Closed-form propagator of a semilocal pseudopotential

1. Premises and conventions

A semilocal pseudopotential replaces the core of an atom by a set of radial potentials, one for each angular momentum of the valence electron. It is local in the electron's distance from the ion and nonlocal in its direction. Diffusion Monte Carlo advances a wave function through imaginary time in steps of length τ, and the nonlocal part V_NL of the pseudopotential enters a step through the propagator

U(τ) = exp(−τV_NL).

We derive U in closed form, turn it into amplitudes for moving an electron, and find the condition under which those amplitudes may be taken as linear in τ.

Hartree atomic units are used, with ħ = 1. Energies are in hartree (27.21 eV), lengths are in bohr (0.0529 nm), and τ is in hartree⁻¹, so that τ times an energy is a pure number. The derivation rests on three premises.

Premise A. There is one electron and one ion, and the ion is fixed at the origin. The electron's position is given by its distance r and a unit vector n. Its wave function ψ(r, n) is square integrable, with the scalar product

⟨χ|ψ⟩ = ∫ r² dr ∫ dΩ χ*(r, n) ψ(r, n)

and the norm ‖ψ‖ = √⟨ψ|ψ⟩. The star denotes the complex conjugate, and the solid angle Ω totals 4π. No operator below acts on spin.

Premise B. The nonlocal operator is a finite sum,

V_NL = Σ_l v_l(r) Π_l,   l = 0, 1, …, L,   (1)

where Π_l extracts the part of the wave function that has angular momentum l about the ion. Each l is called a channel: s for l = 0, p for l = 1. The function v_l is the potential of channel l minus a local potential common to all channels. That local potential is kept outside V_NL. Every sum over l below runs from 0 to L.

Premise C. Each v_l(r) is real, independent of τ and bounded, so that one number v_max satisfies |v_l(r)| ≤ v_max for all l and r.

2. The algebra of the angular projectors

The spherical harmonics Y_lm(n), with m = −l, …, l, are taken orthonormal on the unit sphere:

∫ Y_lm*(n) Y_l′m′(n) dΩ = δ_ll′ δ_mm′.   (2)

Here δ_ll′ is 1 for equal indexes and 0 otherwise. At each radius, define the angular components of ψ and the operator Π_l by

ψ_lm(r) = ∫ Y_lm*(n′) ψ(r, n′) dΩ′,

(Π_l ψ)(r, n) = Σ_m Y_lm(n) ψ_lm(r).   (3)

Three properties follow from this definition.

First, apply Π_l to the function Π_l′ψ. By (2), the (l, m) component of that function is

Σ_m′ ψ_l′m′(r) ∫ Y_lm* Y_l′m′ dΩ = δ_ll′ ψ_lm(r).

Multiplying by Y_lm(n) and summing over m gives

Π_l Π_l′ = δ_ll′ Π_l.   (4)

For l = l′ this says that projecting twice is the same as projecting once: the projectors are idempotent. For l ≠ l′ it says that one channel contains nothing of another: they are orthogonal.

Second, let f be a bounded function of r alone. The integral in (3) runs over directions at fixed r, so f(r) can be taken outside it:

Π_l f(r) = f(r) Π_l.   (5)

In particular, every projector commutes with every v_l(r).

Third, inserting (3) in the scalar product gives

⟨χ|Π_l ψ⟩ = Σ_m ∫ χ_lm*(r) ψ_lm(r) r² dr = ⟨Π_l χ|ψ⟩,

so Π_l is Hermitian.

The channels above L are collected in the remainder Q = 1 − Σ_l Π_l, where 1 is the identity operator. Equation (4) gives QΠ_l = Π_l − Π_l = 0, and likewise Π_l Q = 0. It follows that Q² = Q(1 − Σ_l Π_l) = Q. Any wave function therefore splits into the mutually orthogonal pieces Qψ, Π_0ψ, …, Π_Lψ, and their squared norms add:

‖ψ‖² = ‖Qψ‖² + Σ_l ‖Π_l ψ‖².   (6)

To move an electron we need Π_l in terms of directions. Let P_l be the Legendre polynomial normalised to P_l(1) = 1, so that P_0(u) = 1 and P_1(u) = u. The addition theorem for spherical harmonics reads

Σ_m Y_lm(n) Y_lm*(n′) = [(2l + 1)/(4π)] P_l(n·n′).

It turns (3) into

(Π_l ψ)(r, n) = [(2l + 1)/(4π)] ∫ P_l(n·n′) ψ(r, n′) dΩ′.   (7)

For l = 0 this is the average of ψ over the sphere of radius r. Written with (7), the product rule (4) becomes

[(2l′ + 1)/(4π)] ∫ P_l(n·n″) P_l′(n″·n′) dΩ″ = δ_ll′ P_l(n·n′).   (8)

3. Summing the exponential

The exponential of an operator is defined by its power series, so we need the powers of V_NL. For the square, move the projector past the radial function with (5) and then use (4):

V_NL² = Σ_l Σ_l′ v_l Π_l v_l′ Π_l′ = Σ_l Σ_l′ v_l v_l′ Π_l Π_l′ = Σ_l v_l² Π_l.

All products of different channels have dropped out. The same two moves carry any power to the next. If the k-th power is Σ_l v_l^k Π_l, multiplying by (1) gives Σ_l Σ_l′ v_l^k v_l′ Π_l Π_l′ = Σ_l v_l^(k+1) Π_l. By induction,

V_NL^k = Σ_l v_l(r)^k Π_l   for k = 1, 2, 3, ….   (9)

The power k = 0 is the identity, which differs from Σ_l Π_l by Q. It has to be kept as a separate term.

Before rearranging the series we check that it converges. The pieces v_l Π_l ψ lie in different channels and are orthogonal. Premise C and (6) then give

‖V_NL ψ‖² = Σ_l ‖v_l Π_l ψ‖² ≤ v_max² Σ_l ‖Π_l ψ‖² ≤ v_max² ‖ψ‖².

The k-th term of the series, applied to ψ, thus has a norm of at most (τv_max)^k ‖ψ‖/k!. These bounds have the finite sum exp(τv_max)‖ψ‖. The series converges absolutely for every τ ≥ 0, and the sums over k and l may be exchanged:

U(τ) = 1 + Σ_(k≥1) [(−τ)^k/k!] Σ_l v_l^k Π_l
     = 1 + Σ_l [ Σ_(k≥1) (−τv_l)^k/k! ] Π_l.   (10)

At each radius the bracket is the series of an ordinary exponential without its first term. Hence

exp(−τV_NL) = 1 + Σ_l c_l(r) Π_l,   with c_l(r) = exp[−τv_l(r)] − 1.   (11)

This is the central result. No term has been dropped, so under premises A to C it is exact for every τ ≥ 0. It contains the same projectors as V_NL itself, with the radial coefficients c_l in place of v_l.

4. Consequences of the closed form

Substituting 1 = Q + Σ_l Π_l in (11) gives

U(τ) = Q + Σ_l exp[−τv_l(r)] Π_l.   (12)

The propagator multiplies the part of the wave function in channel l by exp(−τv_l) and leaves the channels above L unchanged. A repulsive channel, with v_l > 0, is damped. An attractive channel, with v_l < 0, is amplified. Every factor is positive, and for any nonzero ψ

⟨ψ|U ψ⟩ = ‖Qψ‖² + Σ_l ‖exp(−τv_l/2) Π_l ψ‖² > 0.

Differentiating (12) gives dU/dτ = −Σ_l v_l exp(−τv_l) Π_l. Multiplying (12) by −V_NL gives the same sum, because Π_l Q = 0 and (4) removes the cross terms. So U obeys the imaginary-time equation dU/dτ = −V_NL U, with U(0) = 1.

In a product of two propagators the cross terms vanish for the same reason, and the exponents add within each channel:

U(τ₁) U(τ₂) = Q + Σ_l exp[−(τ₁ + τ₂)v_l] Π_l = U(τ₁ + τ₂).   (13)

Dividing a step under V_NL alone into shorter steps therefore does not change its outcome.

5. Amplitudes for moving the electron

Insert (7) in (11). The propagator becomes an integral over the sphere on which the electron already lies:

(Uψ)(r, n′) = ∫ G(n′, n; r) ψ(r, n) dΩ,

G(n′, n; r) = δ(n′, n) + Σ_l [(2l + 1)/(4π)] c_l(r) P_l(n·n′).   (14)

Here δ(n′, n) is the delta function on the unit sphere. The kernel G is real and symmetric in its two directions. Its first term leaves the electron in place, and its second carries the electron from n to n′ at unchanged distance from the ion.

For importance sampling, choose a real trial function Ψ_T, and let a population of sample positions, called walkers, represent the product f = Ψ_T ψ. After the step the product is Ψ_T Uψ. Writing ψ = f/Ψ_T in (14), at points where Ψ_T is not zero, gives

f_new(r, n′) = ∫ [Ψ_T(r, n′)/Ψ_T(r, n)] G(n′, n; r) f(r, n) dΩ.

A walker at n thus has the amplitude 1 to stay, from the delta function, and the following amplitude per unit solid angle to go to n′:

t(n → n′) = [Ψ_T(r, n′)/Ψ_T(r, n)] Σ_l [(2l + 1)/(4π)] c_l(r) P_l(n·n′).   (15)

The total weight W that the walker passes on is the sum over all destinations. The integral of (15) over n′ has the form (7), so

W = 1 + ∫ t dΩ′ = 1 + Σ_l c_l (Π_l Ψ_T)/Ψ_T = (UΨ_T)/Ψ_T,   (16)

with all functions evaluated at the starting point.

The amplitude t can have either sign, since c_l, P_l and the ratio of trial functions each can. A probability cannot be negative. We therefore define a T-move as a jump on the sphere drawn with a probability proportional to the positive part of the amplitude. The weight (16) includes the contributions of both signs.

For an s channel alone, (15) reduces to

t(n → n′) = [c_0(r)/(4π)] Ψ_T(r, n′)/Ψ_T(r, n).

If this channel is repulsive, c_0 is negative. The amplitude is then positive just for those destinations at which the trial function has the opposite sign to its value at the start.

6. The linear amplitude and its range

The linear T-move amplitude is the one obtained from the operator 1 − τV_NL in place of U. By (1), that operator is 1 + Σ_l (−τv_l) Π_l. It has the form (11) with −τv_l in place of c_l, so the steps of section 5 give

t_lin(n → n′) = −τ [Ψ_T(r, n′)/Ψ_T(r, n)] Σ_l [(2l + 1)/(4π)] v_l(r) P_l(n·n′).   (17)

The series in (10) begins

c_l = −τv_l + (τv_l)²/2 − (τv_l)³/6 + ….

The linear amplitude is therefore the first-order term of (15) in τ.

To measure the difference, fix a channel and a radius, and write x = τv_l(r). The ratio of the full coefficient to the linear one is

g(x) = c_l/(−x) = [1 − exp(−x)]/x = ∫₀¹ exp(−sx) ds,   (18)

where s is a dummy variable and the integral supplies the value g(0) = 1. The integrand is positive and decreases with x. So g is positive and strictly decreasing: it is below 1 in a repulsive channel and above 1 in an attractive one. The linear coefficient has the correct sign in each channel. It overstates the magnitude for repulsion and understates it for attraction.

One integration by parts gives

x ∫₀¹ (1 − s) exp(−sx) ds = 1 − ∫₀¹ exp(−sx) ds = 1 − g(x).

Multiplying by x yields the whole remainder of the linear approximation:

c_l − (−x) = exp(−x) − 1 + x = x² ∫₀¹ (1 − s) exp(−sx) ds.   (19)

The integral of 1 − s from 0 to 1 is 1/2. The factor exp(−sx) is at most 1 for x ≥ 0 and at most exp(|x|) for x < 0. Therefore

0 ≤ 1 − g(x) ≤ x/2   for x ≥ 0,

0 ≤ g(x) − 1 ≤ (|x|/2) exp(|x|)   for x < 0.   (20)

These bounds show that τ|v_l(r)| ≪ 1 is sufficient for the two coefficients to agree to a small relative error. It is also necessary, because a strictly decreasing g stays away from 1 when x stays away from 0. In a repulsive channel, the choice τ ≤ 2ε/v_max keeps 1 − g within a tolerance ε at every radius.

For larger x the two operators behave differently. The propagator multiplies a repulsive channel by exp(−x), which lies between 0 and 1. The linear operator multiplies it by 1 − x. This factor vanishes at x = 1, and for x > 1 it reverses the sign of the channel. For x > 2 its magnitude exceeds 1, so that repeated linear steps amplify a component which the propagator damps.

The full result can also be put in the linear form. Define a potential that depends on the time step,

v_l,eff(r) = {1 − exp[−τv_l(r)]}/τ = v_l(r) g(τv_l(r)).   (21)

Then c_l = −τv_l,eff, and (11) reads U = 1 − τ Σ_l v_l,eff Π_l. Using v_l,eff in place of v_l in (17) reproduces (15), with the same angular integrals and the same ratios of trial functions. In a repulsive channel v_l,eff is smaller than both v_l and 1/τ, however high the barrier is.

7. The result on a finite angular grid

Replace the average over the sphere by a sum over directions n_j with positive weights w_j that add up to 1. Assume that this rule gives the correct spherical average of every polynomial of degree up to 2L in the components of n. At a fixed radius a wave function is now a column of values, and (7) becomes the matrix

(Π_l)_ij = (2l + 1) P_l(n_i·n_j) w_j.   (22)

The product of two such matrices has the elements

(Π_l Π_l′)_ip = (2l + 1) w_p (2l′ + 1) Σ_j w_j P_l(n_i·n_j) P_l′(n_j·n_p).

The function summed over j is a polynomial in n_j of degree l + l′ ≤ 2L. By assumption the sum equals its spherical average, which (8) supplies. The element is therefore δ_ll′ (2l + 1) P_l(n_i·n_p) w_p, and the matrices obey (4). At fixed radius the v_l are plain numbers and commute with them. Equations (9) to (11) follow as before, so (11) is also the exponential of the matrix that represents V_NL on the grid.

Orient the grid so that the electron's present direction is one of its points, n_i, and write Ψ_j for the trial function at point j. The amplitude for ending at point j is

T(i → j) = δ_ij + w_j (Ψ_j/Ψ_i) Σ_l (2l + 1) c_l P_l(n_i·n_j).   (23)

One suitable grid consists of the six directions along the positive and negative Cartesian axes, each with weight 1/6. On this grid a single component of n averages to 0, a product of two different components averages to 0, and a squared component averages to 1/3. The sphere has the same averages, by its symmetry and because the three squared components add up to 1. The six points thus handle all polynomials up to degree 2 and serve for L ≤ 1.

8. The place of the result in a full time step

Write the Hamiltonian as H = H_loc + V_NL, where H_loc contains the kinetic energy and the local potential. Represent both parts by finite matrices, so that their exponential series converge. To second order in τ,

exp(−τH_loc) exp(−τV_NL) = 1 − τH + (τ²/2)(H_loc² + 2H_loc V_NL + V_NL²) + O(τ³),

exp(−τH) = 1 − τH + (τ²/2)(H_loc² + H_loc V_NL + V_NL H_loc + V_NL²) + O(τ³).

Subtracting gives

exp(−τH_loc) exp(−τV_NL) − exp(−τH) = (τ²/2)(H_loc V_NL − V_NL H_loc) + O(τ³).   (24)

Equation (11) removes the time-step error within the factor exp(−τV_NL). The commutator term in (24), which comes from separating the two factors, remains. The same expansion applies when the propagator of two ions is separated into one factor for each. Their projectors refer to different centres, and (4), which was derived for a single centre, does not remove their products.

9. Numerical illustration: a hard s channel of oxygen

Take a model oxygen ion, as a site in a gate-oxide simulation, whose nonlocal operator has a single repulsive s channel:

L = 0,   v_0(r) = A exp(−r²/b²).   (25)

The height A = 80 hartree and the range b = 0.3 bohr (0.0159 nm) are assumed parameters, and all results below belong to this model. Premise C holds with v_max = A. Choose the time step τ = 0.02 hartree⁻¹. Then x = τv_0(r) approaches τA = 1.60 at the nucleus. The channel is hard in the sense that this value exceeds 1.

The table lists x, the full coefficient c_0, the ratio g of (18), and the factors by which the full and the linear operator multiply an s wave. The linear coefficient is −x. The first row is the limit r → 0.

r (bohr) | x | c_0 | g | exp(−x) | 1 − x
0 | 1.60 | −0.798 | 0.499 | 0.202 | −0.600
0.1 | 1.43 | −0.761 | 0.532 | 0.239 | −0.432
0.2 | 1.03 | −0.642 | 0.625 | 0.358 | −0.0259
0.3 | 0.589 | −0.445 | 0.756 | 0.555 | 0.411
0.5 | 0.0995 | −0.0947 | 0.952 | 0.905 | 0.901
0.7 | 0.00691 | −0.00689 | 0.997 | 0.993 | 0.993

Setting x = 1 in (25) gives the radius b√ln(τA) = 0.206 bohr, inside which the linear operator reverses the sign of the s wave. At the nucleus the linear coefficient is too large in magnitude by the factor 1/g = 2.00. The effective potential (21) there is 39.9 hartree, below the ceiling 1/τ = 50 hartree. To keep 1 − g within ε = 0.05 at every radius, the bound (20) prescribes a step of 0.00125 hartree⁻¹, which is 16 times shorter than the chosen one.

Replacing U by 1 − τV_NL changes the factor on an s wave from exp(−x) to 1 − x, and the figure shows both against r for A = 80 hartree and b = 0.3 bohr. At the chosen step, τ = 0.02 hartree⁻¹, they agree in the tail of the potential but separate toward the nucleus: the full factor stays positive and falls to 0.202, while the linear one crosses zero at r = 0.206 bohr and reaches −0.600. At the shorter step of 0.00125 hartree⁻¹ the two curves nearly coincide at every radius.

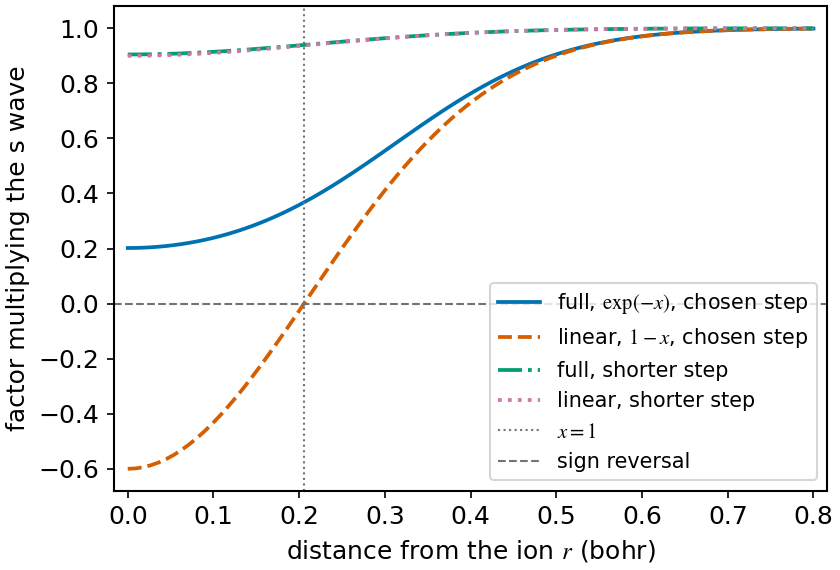

Now follow one walker at r = 0.1 bohr. Let the trial function on its sphere be proportional to 1 + κ cos θ, a mixture of an s and a p part, with polar angle θ and an assumed κ = 2. Put the walker at the pole θ = 0 of the six-point grid. The trial function is proportional to 1 + κ at the start, to 1 at the four equatorial points, and to 1 − κ at the opposite pole. Equation (23) gives the following amplitudes, and replacing c_0 by −x gives their linear counterparts.

Destination | Formula | Full | Linear
starting point | 1 + c_0/6 | 0.873 | 0.761
each equatorial point | c_0/[6(1 + κ)] | −0.0423 | −0.0795
opposite pole | c_0(1 − κ)/[6(1 + κ)] | 0.0423 | 0.0795
sum W over all six | 1 + c_0/(1 + κ) | 0.746 | 0.523

The sum agrees with (16), because the spherical average of 1 + κ cos θ is 1. The opposite pole lies across a node of the trial function and is the one jump with a positive amplitude, so it is the T-move. The linear form overstates its amplitude by the factor 1.88.

Finally, average over a normalised s orbital,

φ(r) = (πd²)^(−3/4) exp[−r²/(2d²)],

with an assumed width d = 0.8 bohr. Since Π_0 φ = φ, the propagator multiplies φ by exp(−τv_0). Write ⟨…⟩ for an average with the density φ². The Gaussian integral ∫ exp(−βr²) d³r = (π/β)^(3/2), with β = 1/d² + k/b², gives

⟨v_0^k⟩ = A^k (1 + kd²/b²)^(−3/2).

By (10), one step lowers the overlap of the orbital with itself by

D = 1 − ⟨φ|Uφ⟩ = −Σ_(k≥1) [(−τA)^k/k!] (1 + kd²/b²)^(−3/2).   (26)

The sum is D = 0.0528. The linear operator keeps the first term, D_lin = τ⟨v_0⟩ = 0.0693. Although D_lin is below 1/10, the relative difference (D_lin − D)/D_lin is 23.8 percent. Averaging (19) over the orbital, with its integral bounded by 1/2, shows which energy controls this difference:

0 ≤ (D_lin − D)/D_lin ≤ τ⟨v_0²⟩/(2⟨v_0⟩).

The mean potential is ⟨v_0⟩ = 3.46 hartree, but the energy in the bound is ⟨v_0²⟩/⟨v_0⟩ = 31.1 hartree, which puts the bound at 31.1 percent. A small value of τ times the mean potential therefore does not ensure an accurate linear amplitude. The condition τ|v_0(r)| ≪ 1 refers to the radii at which the channel acts, whereas the coefficient exp[−τv_0(r)] − 1 of (11) holds at every radius and for every time step.